# Exchange energy and exchange potential of a relativistic electron gas

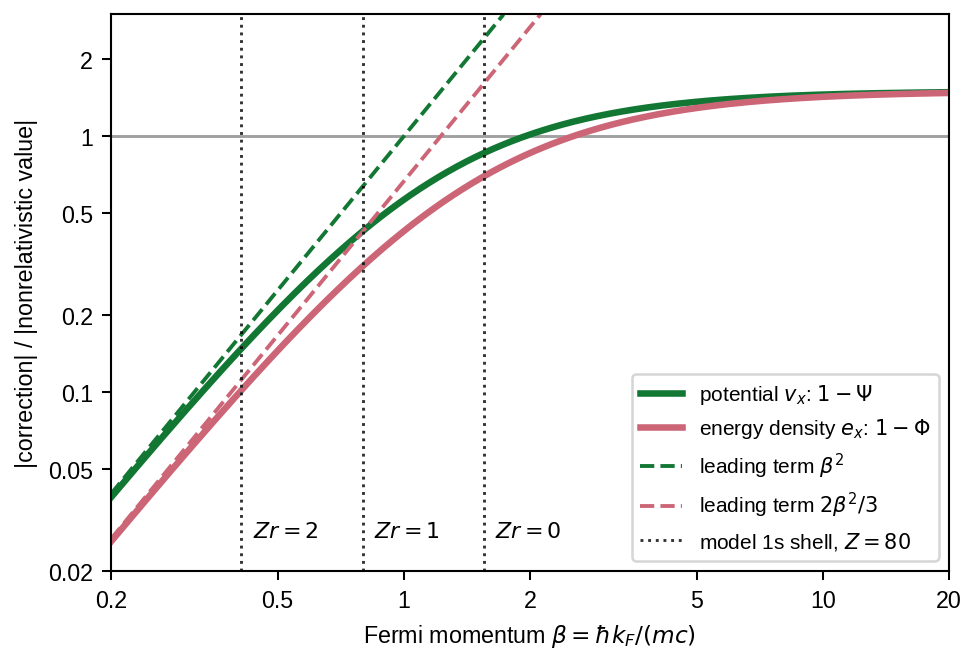

**Examiner:** The solid curves are for a uniform, unpolarized electron gas at zero temperature, with one-photon exchange and no correlation. What do they compare?

**Student:** Two ways of accounting for exchange. Salmon concerns the exchange energy of the whole gas, per volume. Green concerns the potential: the change in that energy when one electron is added at the Fermi surface. Each curve gives the relativistic correction as a fraction of the nonrelativistic value, which is negative. The correction is positive, so on the grey line the two cancel.

**Examiner:** Where does adding an electron stop lowering the exchange energy?

**Student:** Where green meets the grey line, near $\beta=1.9$. Beyond it, the interaction between transverse currents outweighs the Coulomb part, which is still attractive.

**Examiner:** And the exchange energy of the gas at that point?

**Student:** Zero as well. The correction has cancelled it.

**Examiner:** Go straight down from that crossing to the salmon curve.

**Student:** It is at about 0.85. So some 15% of the nonrelativistic energy is left, and it is still negative. I confused a derivative with its function. The potential is $v_x=de_x/dn$, with $e_x$ the energy density and $n$ the electron density. Where $v_x$ vanishes, $e_x$ is at its lowest.

**Examiner:** How much must the gas then be compressed before $e_x$ itself reaches zero?

**Student:** Until salmon meets the grey line. Since $n\propto\beta^3$, I divide the two crossing positions and cube the result: somewhat more than twice the density.

**Examiner:** Suppose I erase the green curve. Could you redraw it?

**Student:** Yes, from the slope of the salmon one. The nonrelativistic energy density goes as $n^{4/3}$, or $\beta^4$. If salmon rises locally as $\beta^s$, the correction to the energy density goes as $\beta^{4+s}$. Differentiating with respect to $n$ multiplies the first by $4/3$ and the second by $(4+s)/3$. Hence

$$\frac{\text{green}}{\text{salmon}}=1+\frac{s}{4}.$$

On these logarithmic axes, $s$ is the steepness of the salmon curve, and the ratio is the vertical gap between the two.

**Examiner:** Test it at both ends.

**Student:** At the left edge salmon follows its dashed line, so $s=2$ and the ratio should be 1.5. The axis gives $0.039/0.026=1.5$. At the right salmon flattens, $s$ goes to zero, and the gap closes.

**Examiner:** And in between, where green crosses the grey line?

**Student:** The ratio is $1/0.85\approx1.18$, so $s\approx0.7$. Salmon should be climbing there at roughly a third of its initial steepness, and a ruler laid along it agrees.